# Amplification of hole ellipticity by mask necking

**Question.** The mask opening of a channel hole is an ellipse with semiaxes $a>b>0$. During the etch, a deposit of uniform thickness $h$ grows inward from its edge.

(a) Find the half-widths of the remaining opening along the two axes for $0<h<b^2/a$.
(b) Show that $b^2/a$ is the thickness beyond which the offset contour has cusps, and that the result of (a) fails there.
(c) Show that the axis ratio grows with $h$ while the difference of the half-widths stays constant.
(d) Evaluate the result for a given hole.

## Premises and conventions

1. The problem is treated in the plane of the neck. The original edge is $x^2/a^2+y^2/b^2=1$, and $D$ denotes the open region inside it.
2. The deposit fills every point of $D$ whose distance from the original edge is at most $h$. The remaining opening $O_h$ is therefore the set of points of $D$ farther than $h$ from the edge.
3. The half-widths $A_h$ and $B_h$ are the largest extents (suprema) of $O_h$ from the centre along $x$ and $y$. The axis ratio is $R(h)=A_h/B_h$, so $R(0)=a/b$.

## Solution (a): half-widths

**Step 1. Condition for a point to remain open.** A point $p$ of $D$ is farther than $h$ from the edge exactly when the closed disc of radius $h$ about $p$ does not meet the edge. The disc is connected and contains $p$, so this means that the whole disc lies in $D$.

Let $u=(\cos\varphi,\sin\varphi)$ be a unit vector. The largest projection of the ellipse on $u$ is

$$H(\varphi)=\max_t\,(a\cos t\cos\varphi+b\sin t\sin\varphi)=\sqrt{a^2\cos^2\varphi+b^2\sin^2\varphi}.$$

This is the Cauchy–Schwarz inequality, with equality when $(\cos t,\sin t)$ points along $(a\cos\varphi,b\sin\varphi)$. Because $D$ is open and convex, it is the intersection of the half-planes $p\cdot u<H(\varphi)$. The largest projection of the disc on $u$ is $p\cdot u+h$. Hence

$$p\in O_h\quad\Longleftrightarrow\quad p\cdot u+h<H(\varphi)\ \text{ for every }\varphi. \tag{1}$$

**Step 2. Upper bounds.** Setting $\varphi=0$ in (1) gives $x<a-h$ for every open point. Setting $\varphi=\pi/2$ gives $y<b-h$. Thus $A_h\le a-h$ and $B_h\le b-h$. Both bounds are positive, since $h<b^2/a<b<a$.

**Step 3. The bound along $x$ is reached.** Take $p=(x,0)$ with $0\le x<a-h$, and write $c=\cos\varphi$.

If $c\le0$, then $xc+h\le h<b\le H$, so (1) holds.

If $0<c\le1$, then $xc+h<(a-h)c+h$. It suffices to show that the right-hand side does not exceed $H$. Expanding the difference of squares gives

$$\begin{aligned}
H^2-\left[(a-h)c+h\right]^2
&=(2ah-h^2-b^2)c^2-2h(a-h)c+b^2-h^2\\
&=(1-c)\,G(c),
\end{aligned}\tag{2}$$

$$G(c)=b^2-h^2+(b^2+h^2-2ah)\,c .$$

The function $G$ is linear in $c$, so on $[0,1]$ it lies between its end values

$$G(0)=b^2-h^2>0,\qquad G(1)=2(b^2-ah)>0 .$$

The second inequality is the premise $h<b^2/a$. The difference (2) is therefore nonnegative, and (1) holds. Every point $(x,0)$ with $0\le x<a-h$ is open, so $A_h=a-h$.

**Step 4. The bound along $y$ is reached.** Take $p=(0,y)$ with $0\le y<b-h$, and write $\sigma=\sin\varphi$. For $\sigma\le0$, $y\sigma+h\le h<b\le H$. For $0<\sigma\le1$, exchanging $a$ and $b$ in (2) gives

$$H^2-\left[(b-h)\sigma+h\right]^2=(1-\sigma)\left[a^2-h^2+(a^2+h^2-2bh)\sigma\right].$$

The bracket is linear in $\sigma$. Its end values are $a^2-h^2>0$ and $2(a^2-bh)>0$, because $h<b<a$. Hence $B_h=b-h$, and

$$\boxed{A_h=a-h,\qquad B_h=b-h,\qquad R(h)=\frac{a-h}{b-h}\qquad(0<h<b^2/a).}\tag{3}$$

**Step 5. Shape of the opening.** Equation (3) gives widths; the new contour is not an ellipse. An ellipse with semiaxes $a-h$ and $b-h$ on the same axes has the largest projection $K(\varphi)$, where

$$K^2=H^2-2h\,(a\cos^2\varphi+b\sin^2\varphi)+h^2 .$$

Moreover,

$$H^2-(a\cos^2\varphi+b\sin^2\varphi)^2=(a-b)^2\sin^2\varphi\cos^2\varphi ,$$

which is positive in every direction off the axes. There $K^2>(H-h)^2$, and so $K>H-h$. By (1), $O_h$ extends no farther than $H-h$ along $u$, so it is narrower than this ellipse in every oblique direction.

## Solution (b): the cusp limit

**Step 6. Offset contour.** Parametrise the edge by $\mathbf r(t)=(a\cos t,\,b\sin t)$, with $s(t)=|\mathbf r'(t)|=\sqrt{a^2\sin^2t+b^2\cos^2t}$. The inward unit normal is $-(b\cos t,\,a\sin t)/s$. Moving each edge point by $h$ along it gives the offset contour

$$\mathbf r_h(t)=\left(\cos t\left[a-\frac{hb}{s}\right],\ \sin t\left[b-\frac{ha}{s}\right]\right).$$

Differentiate with $s'=(a^2-b^2)\sin t\cos t/s$. The two components are

$$x_h'=-a\sin t\left[1-\frac{hb}{as^3}\left(s^2+(a^2-b^2)\cos^2t\right)\right],$$

$$y_h'=b\cos t\left[1-\frac{ha}{bs^3}\left(s^2-(a^2-b^2)\sin^2t\right)\right].$$

The inner parentheses equal $a^2$ and $b^2$ respectively, so both components carry the same factor:

$$\mathbf r_h'(t)=\lambda(t)\,\mathbf r'(t),\qquad \lambda(t)=1-\frac{abh}{s^3}. \tag{4}$$

**Step 7. Onset of cusps.** The smallest value of $s$ is $b$, reached at $t=0$ and $t=\pi$, the ends of the major axis. The smallest value of $\lambda$ is therefore $1-ah/b^2$.

- For $h<b^2/a$, $\lambda>0$ at every $t$. The velocity never vanishes, and the contour has no cusp.
- For $b^2/a<h<b$, $\lambda(0)<0$ while $\lambda(\pi/2)=1-bh/a^2>0$. Since $s$ increases on $(0,\pi/2)$, $\lambda$ changes sign once there. The direction of motion reverses along the tangent, which is a cusp. By symmetry there are four.

**Step 8. Failure of (3) beyond the limit.** For $b^2/a<h<b$, $G(1)<0$. By continuity there is a $c_0$ with $0<c_0<1$ and $G(c_0)<0$. Equation (2) then gives $H<(a-h)c_0+h$ in that direction. By (1), open points on the $x$ axis satisfy

$$x<\frac{H-h}{c_0}<a-h .$$

If $(x,y)$ is open, so is its mirror image $(x,-y)$. By convexity of $O_h$, so is the midpoint $(x,0)$. The bound thus applies to the whole opening, and $A_h<a-h$.

## Solution (c): amplification

**Step 9. Difference and ratio.** From (3),

$$A_h-B_h=a-b,\qquad \frac{dR}{dh}=\frac{a-b}{(b-h)^2}>0 .$$

The difference is independent of $h$, while the ratio increases with $h$. The departure from a ratio of one is

$$R(h)-1=\frac{a-b}{b-h},\qquad \frac{R(h)-1}{R(0)-1}=\frac{b}{b-h}. \tag{5}$$

The amplification factor $b/(b-h)$ exceeds one because the same difference $a-b$ is divided by a smaller half-width. As $h$ rises to $b^2/a$, $R$ rises to $(a+b)/b$, so throughout the range of (3)

$$\frac ab<R(h)<1+\frac ab .$$

## Solution (d): numerical illustration

The given channel hole has $a=$ 52 nm and $b=$ 48 nm, and the deposit thickness is $h=$ 20 nm. The cusp limit is $b^2/a=$ 44.3 nm, which is larger than $h$, so (3) applies.

| Quantity | Before deposition | After deposition |
|---|---|---|
| Half-width along $x$ (nm) | 52 | 32 |
| Half-width along $y$ (nm) | 48 | 28 |
| Difference (nm) | 4 | 4 |
| Axis ratio $R$ | 1.083 | 1.143 |
| $R-1$ | 0.0833 | 0.143 |

By (5), the departure of the axis ratio from one is multiplied by $b/(b-h)=$ 1.71.

The axis ratio climbs slowly at first and ever more steeply as the deposit thickness nears the cusp limit. The curve shows $R(h)$ from (3) for fixed $a=$ 52 nm and $b=$ 48 nm, with horizontal lines at its bounds $a/b$ and $1+a/b$. At the given thickness, marked by the vertical line, most of the rise is still to come.

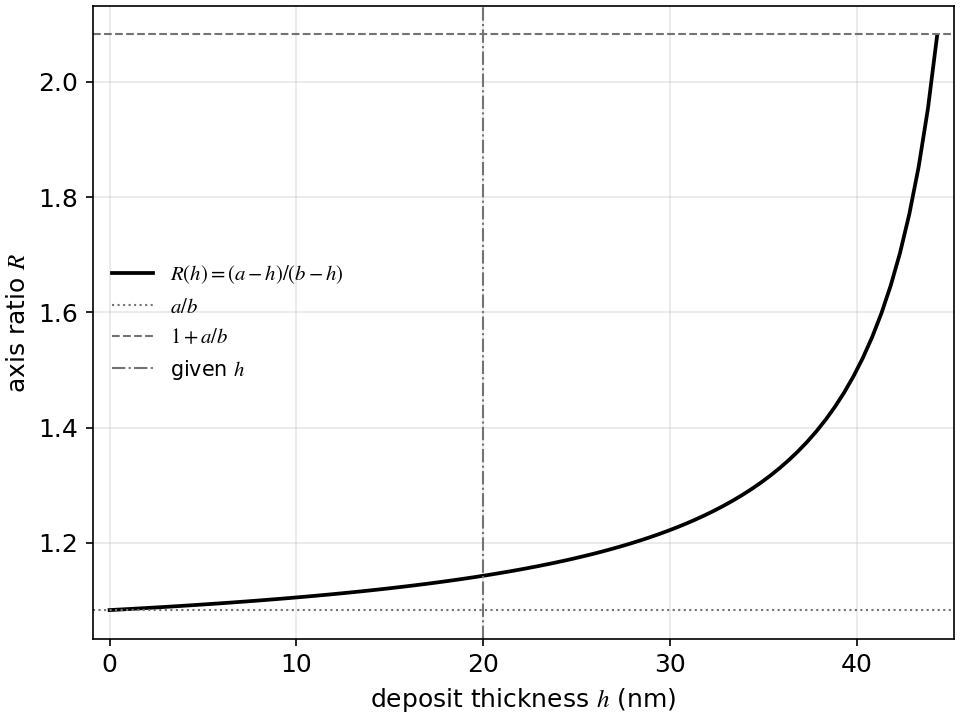

